# Margin comments on the series bimorph cantilever

**The statement.** Two equal piezoelectric layers form a cantilever of length $L$, width $w$ and total thickness $t$. For a uniform field $E$ in each layer, the free curvature $\kappa_0$, stroke $\delta_0$, blocking force $F_b$ and tip coupling $k_{tip}^2$ are

$$\kappa_0=\frac{3dE}{t},\qquad \delta_0=\frac{3dEL^2}{2t},\qquad F_b=\frac{3dEwt^2}{8s_{11}L},\qquad k_{tip}^2=\frac{9}{16}\,\frac{k_{31}^2}{1-k_{31}^2/4}.$$

Here $d=|d_{31}|$ and $k_{31}^2=d^2/(s_{11}\varepsilon)$, with $s_{11}$ taken at constant field and $\varepsilon=\varepsilon_{33}$ at constant stress.

**Comment 1, on the premises.** The response is linear and static, the beam is slender, and deflections are small. The layers are perfectly bonded, the electrodes have no stiffness, and $T_1$ is the sole stress. In-plane fields are dropped.

Let $z$ run from the midplane along the thickness. Deflection $u$ and tip force $F$ count as positive towards $-z$, so the strain is $S_1=\kappa z$ with $\kappa=u''$.

**Comment 2, on "series".** The layers are poled in opposite directions along $z$, and the voltage $V$ spans both, so $E=V/t$. Reversing the poling reverses the sign of $d_{31}$ in the fixed frame and leaves $s_{11}$ and $\varepsilon$ unchanged. The sign of $V$ is chosen so that the layer at $z>0$ expands.

In parallel wiring the poling directions agree and a middle electrode reverses the field, with $V$ across each layer and $E=V/(t/2)$. At equal $V$ this doubles the stroke and quadruples the capacitance, so $k_{tip}^2$ stays the same.

**Comment 3, on where the 3 comes from.** The stress in the upper layer is $T_1=(\kappa z-dE)/s_{11}$, and the lower layer carries the opposite stress at $-z$. The moment is therefore

$$M=2w\int_0^{t/2}zT_1\,dz=B\kappa-M_a,\qquad B=\frac{wt^3}{12s_{11}},\qquad M_a=\frac{wt^2dE}{4s_{11}}.$$

With no load $M=0$, and $\kappa_0=M_a/B=3dE/t$.

**Comment 4, on the smallest model.** Two bending modes suffice. With $\xi=x/L$, write

$$u=q_1\xi^2+q_2\xi^3,\qquad \delta=q_1+q_2.$$

Both modes satisfy the clamp conditions $u=u'=0$ at $x=0$. Integrating the electric enthalpy density $(S_1\mp dE)^2/(2s_{11})-\varepsilon E^2/2$ (upper sign for $z>0$) over the beam gives

$$H=\tfrac12 q^TKq-V\theta^Tq-\tfrac12C_{cl}V^2,$$

$$K=\frac{B}{L^3}\begin{pmatrix}4&6\\6&12\end{pmatrix},\qquad \theta=\frac{M_a}{VL}\begin{pmatrix}2\\3\end{pmatrix},\qquad C_{cl}=\frac{\varepsilon wL}{t}(1-k_{31}^2).$$

Equilibrium and charge follow as $Kq=\theta V+F(1,1)^T$ and $Q=-\partial H/\partial V=\theta^Tq+C_{cl}V$. Inverting $K$ yields

$$q=\frac{M_aL^2}{2B}\begin{pmatrix}1\\0\end{pmatrix}+\frac{FL^3}{B}\begin{pmatrix}1/2\\-1/6\end{pmatrix},\qquad \delta=\delta_0+\frac{4s_{11}L^3}{wt^3}F.$$

The force $F=-F_b$ that brings $\delta$ to zero has the stated magnitude.

**Comment 5, on agreement with the general beam.** The continuous beam obeys $B\kappa(x)=M_a+F(L-x)$. This curvature is linear in $x$, so its deflection lies in the span of $\xi^2$ and $\xi^3$. The two-mode model thus reproduces the continuous solution for any voltage and tip force.

One mode does not. With $\xi^2$ alone the stroke is right, but the tip stiffness is $4B/L^3$ instead of $3B/L^3$. The blocking force is then too large by $4/3$, and the factor $9/16$ in the coupling becomes $3/4$.

**Comment 6, on "blocked".** A blocked tip does not mean a straight beam. Setting $F=-F_b$ gives $q_1=-\delta_0/2$ and $q_2=\delta_0/2$, hence

$$u=-\frac{\delta_0}{2}\,\xi^2(1-\xi).$$

The beam bows against its free stroke, by at most $2\delta_0/27$ at $\xi=2/3$. Its capacitance is therefore not $C_{cl}$ but $(\varepsilon wL/t)(1-13k_{31}^2/16)$.

The plot below shows the beam's shape at one fixed voltage for a free tip, for half the blocking force and for a blocked tip. Deflections are divided by the free stroke $\delta_0$, so the curves hold for any dimensions and film parameters of the model. The blocked beam is at zero only at the clamp and the tip; in between it lies on the opposite side from the free beam, farthest out at $\xi=2/3$.

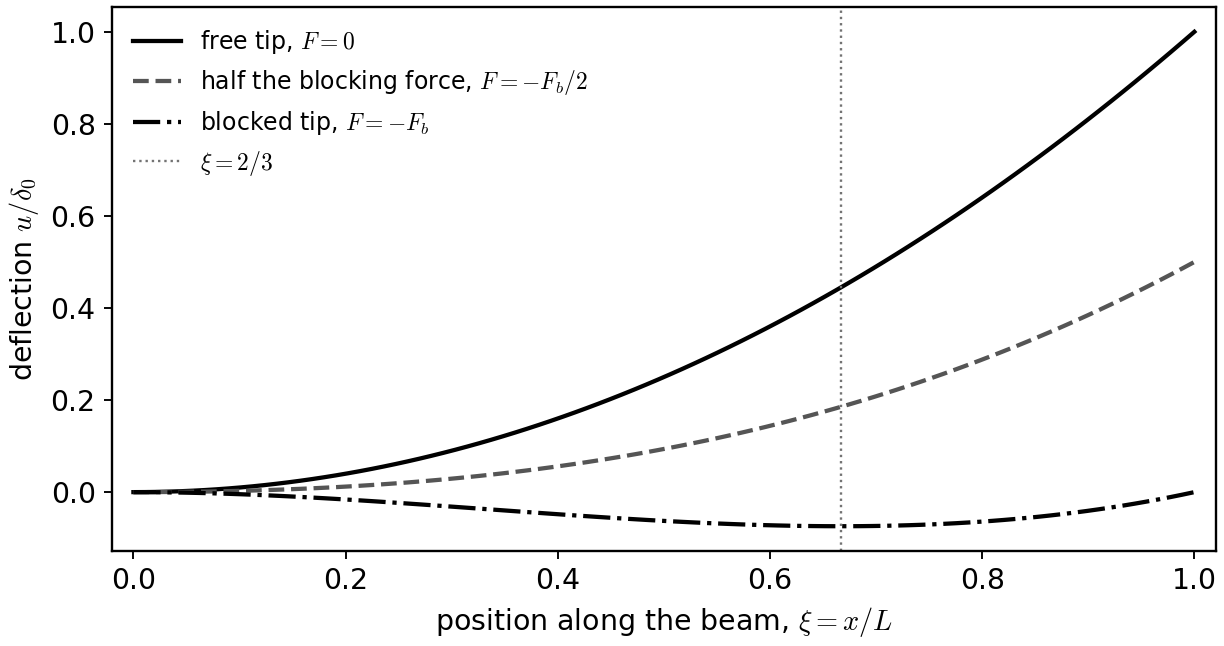

**Comment 7, on the coupling.** Write $\delta=cF+gV$ and $Q=gF+C_fV$. The model gives

$$c=\frac{4s_{11}L^3}{wt^3},\qquad g=\frac{3dL^2}{2t^2},\qquad C_f=\frac{\varepsilon wL}{t}\left(1-\frac{k_{31}^2}{4}\right).$$

Opening the circuit sets $Q=0$ and lowers the tip compliance from $c$ to $c(1-k_{tip}^2)$, with $k_{tip}^2=g^2/(cC_f)$. Substitution gives the stated coupling. The term $k_{31}^2/4$ arises because a free bimorph still carries a mean layer stress of magnitude $dE/(4s_{11})$.

**Comment 8, on the matched spring.** Let a spring of stiffness $r/c$, relaxed at $\delta=0$, load the tip at fixed $V$. Then $\delta=\delta_0/(1+r)$, and the spring stores

$$U=\frac{\delta_0F_b}{2}\,\frac{r}{(1+r)^2}.$$

The maximum is at $r=1$, where $U=\delta_0F_b/8$. Since $\delta_0=gV$ and $F_b=gV/c$, this equals $k_{tip}^2/4$ times $C_fV^2/2$.

**Comment 9, on "uniform field".** Fixing the voltage fixes the mean field of each layer, not its profile. Without free charge inside a layer, Gauss's law requires $D_3=dT_1+\varepsilon E_3$ to be constant across the upper layer. As $T_1$ varies with $z$, so must $E_3$.

One more electrical mode repairs this: a potential quadratic in $z$ that vanishes at both faces of the layer. In the upper layer it gives

$$E_3=E-\frac{d\kappa}{s_{11}\varepsilon(1-k_{31}^2)}\left(z-\frac t4\right),$$

where $E$ is now the mean field; the lower layer has the mirror-image profile. The moment $M_a$ is unchanged, while $B$ becomes $\beta B$ with

$$\beta=\frac{1-3k_{31}^2/4}{1-k_{31}^2}.$$

For $0<k_{31}^2<1$ this exceeds 1. Curvature, stroke and tip compliance are divided by $\beta$, and the blocking force keeps its value. The coupling simplifies to

$$k_{tip}^2=\frac{9}{16}k_{31}^2.$$

The denominator $1-k_{31}^2/4$ thus belongs to the premise of a uniform field. The spring result $\delta_0F_b/8$ holds in both cases, with the stroke of the case in question.

**Comment 10, with numbers.** Take a model micro-cantilever of two perovskite films of the BaTiO₃ kind, with $t=$ 2 µm, $L=$ 200 µm, $w=$ 40 µm and $V=$ 2 V in series. The assumed film parameters are $d=$ 0.08 nm/V, $s_{11}=$ 8 × 10⁻¹² Pa⁻¹ and $\varepsilon/\varepsilon_0=$ 1000. They give $k_{31}^2=$ 0.0904 and, for a uniform field, $\kappa_0=$ 120 m⁻¹.

| Quantity | Uniform layer field | Gauss's law obeyed |
|---|---|---|
| Stroke (µm) | 2.40 | 2.34 |
| Blocking force (N) | 3.00 × 10⁻⁶ | 3.00 × 10⁻⁶ |
| Tip coupling $k_{tip}^2$ | 0.0520 | 0.0508 |
| Matched-spring energy (J) | 9.00 × 10⁻¹³ | 8.78 × 10⁻¹³ |

With a uniform field, the blocked beam of this model bows back by at most 178 nm.